# Appendix: Inferring film, layer and reaction coefficients from arsine uptake by copper oxide beads

## Model and conventions

A spherical bead of radius $R$ contains copper oxide at a uniform amount $\rho$ per bead volume. Arsine attacks it at a sharp front of radius $r_c$, which moves inward from $R$ and leaves a porous product layer behind. The overall reaction assumed for the model is

$$3\,\mathrm{CuO}+2\,\mathrm{AsH_3}\rightarrow \mathrm{Cu_3As}+\mathrm{As}+3\,\mathrm{H_2O},$$

so that the assumed ratio is $b=$ 1.5 moles of oxide consumed per mole of arsine.

The premises are these:

- The outer radius stays at $R$, and the temperature is uniform and constant.
- Arsine is dilute in nitrogen, its concentration $c_0$ outside the gas film is constant, and bulk flow through the pores is set to zero.
- The reaction is irreversible and first order in arsine.
- At each instant the arsine flow through film and layer equals its consumption at the front (quasi-steady state).

Three coefficients describe the bead. The film coefficient $k_g$ multiplies the concentration drop across the gas film. The effective diffusivity $D_e$ refers to the full cross-section of the layer and to the concentration in the pore gas. The rate coefficient $k_s$ counts moles of arsine, not of oxide, consumed per time and per geometric area of the front, divided by the concentration there.

## The time law

Let $c_s$ be the arsine concentration at the bead surface and $c_c$ that at the front. The molar flow $N$ into one bead can be written in three ways:

$$N=4\pi R^2k_g(c_0-c_s)=\frac{4\pi D_e(c_s-c_c)}{1/r_c-1/R}=4\pi r_c^2k_sc_c .$$

The middle form follows from integrating $N=4\pi r^2D_e\,dc/dr$ from $r_c$ to $R$, with $N$ counted positive inward. Solving each form for its concentration difference and adding the three eliminates $c_s$ and $c_c$:

$$N=\frac{4\pi c_0}{\dfrac{1}{R^2k_g}+\dfrac{1}{D_e}\left(\dfrac1{r_c}-\dfrac1R\right)+\dfrac{1}{r_c^2k_s}} .$$

The oxide balance is $-4\pi r_c^2\rho\,dr_c/dt=bN$. Inserting $N$ gives

$$dt=-\frac{\rho}{bc_0}\left[\frac{r_c^2}{R^2k_g}+\frac{1}{D_e}\left(r_c-\frac{r_c^2}{R}\right)+\frac1{k_s}\right]dr_c .$$

The resistances stand in a sum, so the integral splits into one term for each. With the conversion $X=1-(r_c/R)^3$, integration from the fresh bead onward yields

$$t=\frac{\rho R}{bc_0}\left\{\frac{X}{3k_g}+\frac{R}{6D_e}\left[1-3(1-X)^{2/3}+2(1-X)\right]+\frac{1-(1-X)^{1/3}}{k_s}\right\}.$$

## Front depth as the variable

Let $\xi=1-r_c/R$ be the fractional depth of the front, and define three times,

$$T_g=\frac{\rho R}{3bc_0k_g},\qquad T_d=\frac{\rho R^2}{6bc_0D_e},\qquad T_s=\frac{\rho R}{bc_0k_s}.$$

Since $(1-X)^{1/3}=1-\xi$, the law becomes

$$t(\xi)=T_g\left(3\xi-3\xi^2+\xi^3\right)+T_d\left(3\xi^2-2\xi^3\right)+T_s\,\xi .$$

At $\xi=1$ each bracket equals 1, so $t(1)=T_g+T_d+T_s$. Subtracting the straight line $\xi\,t(1)$ removes $T_s$, and the remainder has the factor $\xi(1-\xi)$:

$$\Delta(\xi)\equiv\frac{t(\xi)-\xi\,t(1)}{\xi(1-\xi)}=(2-\xi)T_g-(1-2\xi)T_d .$$

The reduced quantity $\Delta$ is linear in $\xi$. Two interior depths and the completion time therefore fix all three unknowns, and a further depth tests the model.

## Data

The following values are made for this exercise and rounded as readings are. Beads of diameter 2 mm hold 0.03 mol/cm³ of copper oxide. They lie in a stream with an arsine mole fraction $\varphi=$ 0.01 at 300 K and 100 kPa. Beads are withdrawn and sectioned, and the times at which the mean front reaches four depths are found.

| Fractional depth $\xi$ | Conversion $X$ | Time (s) | Symbol |
|---|---|---|---|
| 1/3 | 0.704 | 3570 | $t_1$ |
| 1/2 | 0.875 | 5550 | $t_h$ |
| 2/3 | 0.963 | 7440 | $t_2$ |
| 1 | 1 | 10070 | $t_3$ |

Each time has an independent standard error $\sigma=$ 20 s, which includes rounding and the error of the depth reading. The independent relative standard errors of $\rho$, $c_0$ and $R$ are 1 %, 1 % and 0.5 %. The task is to find $k_g$, $D_e$ and $k_s$ with their standard errors. The reading $t_h$ is held back as a test.

## Inversion

At the two interior depths,

$$\Delta_1=\tfrac92\left(t_1-\tfrac13t_3\right)=\tfrac53T_g-\tfrac13T_d,\qquad
\Delta_2=\tfrac92\left(t_2-\tfrac23t_3\right)=\tfrac43T_g+\tfrac13T_d .$$

Their sum is $3T_g$. Then $T_d=3\Delta_2-4T_g$, and $T_s$ is what remains of $t_3$. Hence

$$\begin{aligned}
T_g&=\tfrac32t_1+\tfrac32t_2-\tfrac32t_3,\\
T_d&=-6t_1+\tfrac{15}{2}t_2-3t_3,\\
T_s&=\tfrac92t_1-9t_2+\tfrac{11}{2}t_3 .
\end{aligned}$$

The data give $T_g=$ 1410 s, $T_d=$ 4170 s and $T_s=$ 4490 s.

The ideal-gas law gives $c_0=\varphi p/(R_gT)=$ 0.401 mol/m³, where $R_g$ is the molar gas constant. The common prefactor is $\Lambda=\rho R/(bc_0)=$ 49.9 m. From the definitions of the three times,

$$k_g=\frac{\Lambda}{3T_g},\qquad D_e=\frac{\Lambda R}{6T_d},\qquad k_s=\frac{\Lambda}{T_s}.$$

The arsine held as gas inside the bead can be bounded as well. It is at most $\tfrac43\pi R^3c_0$, while complete conversion consumes $\tfrac43\pi R^3\rho/b$. The ratio of these amounts is $bc_0/\rho=$ 2.0 × 10⁻⁵.

## Test with the reading held back

Linearity of $\Delta$ requires $\Delta(1/2)=(\Delta_1+\Delta_2)/2$. Written out in times, this predicts

$$t_h^{\rm pred}=\tfrac{9}{16}(t_1+t_2)-\tfrac1{16}t_3 .$$

The prediction is 5564 s. The difference $t_h-t_h^{\rm pred}$ is −14 s, and its standard error is

$$\sigma\sqrt{1+2\left(\tfrac{9}{16}\right)^2+\left(\tfrac1{16}\right)^2}=\text{26 s}.$$

The difference is smaller in magnitude than its standard error, so this reading gives no ground for rejecting the model.

The test sets the reading held back against the time law fixed by the other three readings. The plot shows this law and its film, layer and reaction terms for $T_g=$ 1410 s, $T_d=$ 4170 s and $T_s=$ 4490 s. On this scale $t_h$ falls on the curve of $t(\xi)$, while the three terms differ in shape: the film term levels off towards $\xi=1$, the layer term is steepest at mid-depth, and the reaction term is a straight line.

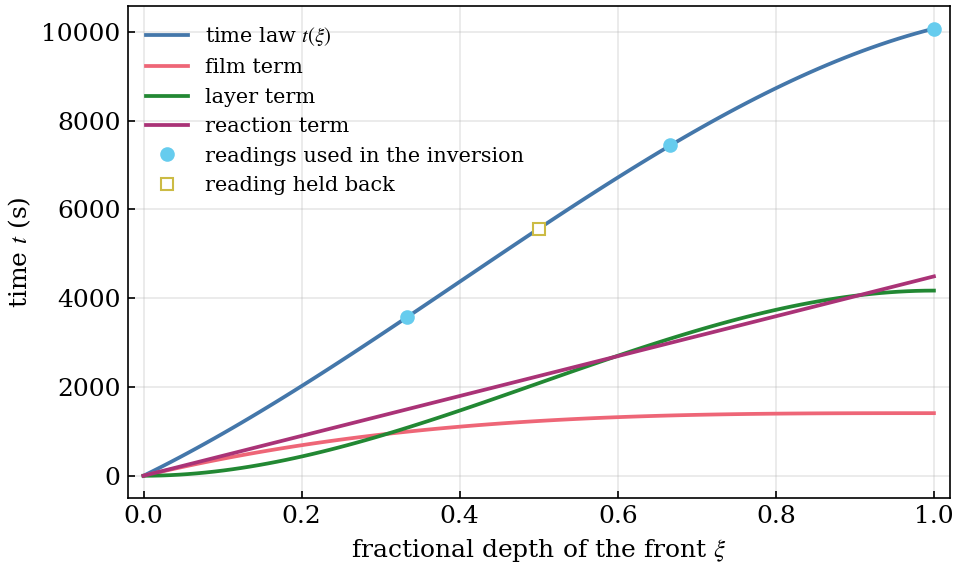

## How timing errors carry through

The three times are linear in the readings. For independent errors, the variance of each is $\sigma^2$ times the sum of its squared coefficients:

$$\begin{aligned}
\sigma(T_g)&=\sigma\sqrt{3\left(\tfrac32\right)^2}=\text{52 s},\\
\sigma(T_d)&=\sigma\sqrt{6^2+\left(\tfrac{15}{2}\right)^2+3^2}=\text{201 s},\\
\sigma(T_s)&=\sigma\sqrt{\left(\tfrac92\right)^2+9^2+\left(\tfrac{11}{2}\right)^2}=\text{229 s}.
\end{aligned}$$

Each inferred time is more than ten times its standard error. The errors are correlated, because the same readings enter all three. For layer and reaction,

$$\operatorname{cov}(T_d,T_s)=-\sigma^2\left(6\cdot\tfrac92+\tfrac{15}{2}\cdot9+3\cdot\tfrac{11}{2}\right),$$

which corresponds to a correlation coefficient of −0.962. A reading error that raises the inferred $T_d$ thus tends to lower $T_s$. Their sum, $T_d+T_s=t_3-T_g$, has the standard error

$$\sigma\sqrt{2\left(\tfrac32\right)^2+\left(\tfrac52\right)^2}=\text{66 s},$$

which is smaller than that of either part. Their difference is

$$T_s-T_d=\tfrac{21}{2}t_1-\tfrac{33}{2}t_2+\tfrac{17}{2}t_3=\text{320 s},$$

with a standard error of 426 s. The readings therefore do not settle, at the level of one standard error, which of the two times is longer.

A shared clock error acts differently. If every recorded time is too long by $\tau$, the coefficient sums show that $T_g$ comes out too long by $3\tau/2$, $T_d$ too short by $3\tau/2$, and $T_s$ too long by $\tau$.

## How depth errors enter

A depth error $\delta\xi$ is equivalent to a time error $t'(\xi)\,\delta\xi$ to first order, where

$$t'(\xi)=T_s+6T_d\,\xi(1-\xi)+3T_g(1-\xi)^2 .$$

A time error of $\sigma$ therefore corresponds to a depth error $R\sigma/t'(\xi)$. At $\xi=1/3$, $2/3$ and 1 this amounts to 1.7 µm, 1.9 µm and 4.5 µm. These are the tolerances on the mean depth if depth error alone is to use up the stated $\sigma$.

Conversion is a less favourable variable near completion. From $dX/d\xi=3(1-\xi)^2$,

$$\frac{dt}{dX}=\frac{t'(\xi)}{3(1-\xi)^2}.$$

Because $t'(1)=T_s$ is positive, this slope diverges as $\xi\to1$. A fixed error in conversion then corresponds to an unbounded time error in the linear estimate, whereas a fixed error in depth does not.

## Coefficients and their errors

Taking logarithms of the expressions for the coefficients and differentiating gives, to first order and for independent errors,

$$\begin{aligned}
u^2(k_g)&=u^2(T_g)+u^2(\rho)+u^2(c_0)+u^2(R),\\
u^2(D_e)&=u^2(T_d)+u^2(\rho)+u^2(c_0)+4u^2(R),\\
u^2(k_s)&=u^2(T_s)+u^2(\rho)+u^2(c_0)+u^2(R),
\end{aligned}$$

where $u$ denotes a relative standard error. The factor 4 comes from $D_e\propto R^2$ at fixed $T_d$. The assumed $b$ is held fixed.

| Coefficient | Inferred value | Standard error | Relative error |
|---|---|---|---|
| $k_g$ | 11.8 mm/s | 0.47 mm/s | 4.0 % |
| $D_e$ | 1.99 mm²/s | 0.10 mm²/s | 5.1 % |
| $k_s$ | 11.1 mm/s | 0.59 mm/s | 5.3 % |

These values belong to the model with its assumed stoichiometry. Replacing $b$ by another value multiplies all three by the same factor, since each is proportional to $1/b$.

The dimensionless group $k_sR/D_e$ is free of that assumption:

$$\frac{k_sR}{D_e}=\frac{6T_d}{T_s}=\text{5.57}.$$

The errors of $\rho$, $c_0$ and $R$ cancel from it as well, but the negative covariance adds to its variance:

$$u^2\!\left(\frac{k_sR}{D_e}\right)=u^2(T_d)+u^2(T_s)-\frac{2\operatorname{cov}(T_d,T_s)}{T_dT_s}.$$

Its relative standard error is 9.8 %, larger than that of $D_e$ or $k_s$ with $b$ held fixed.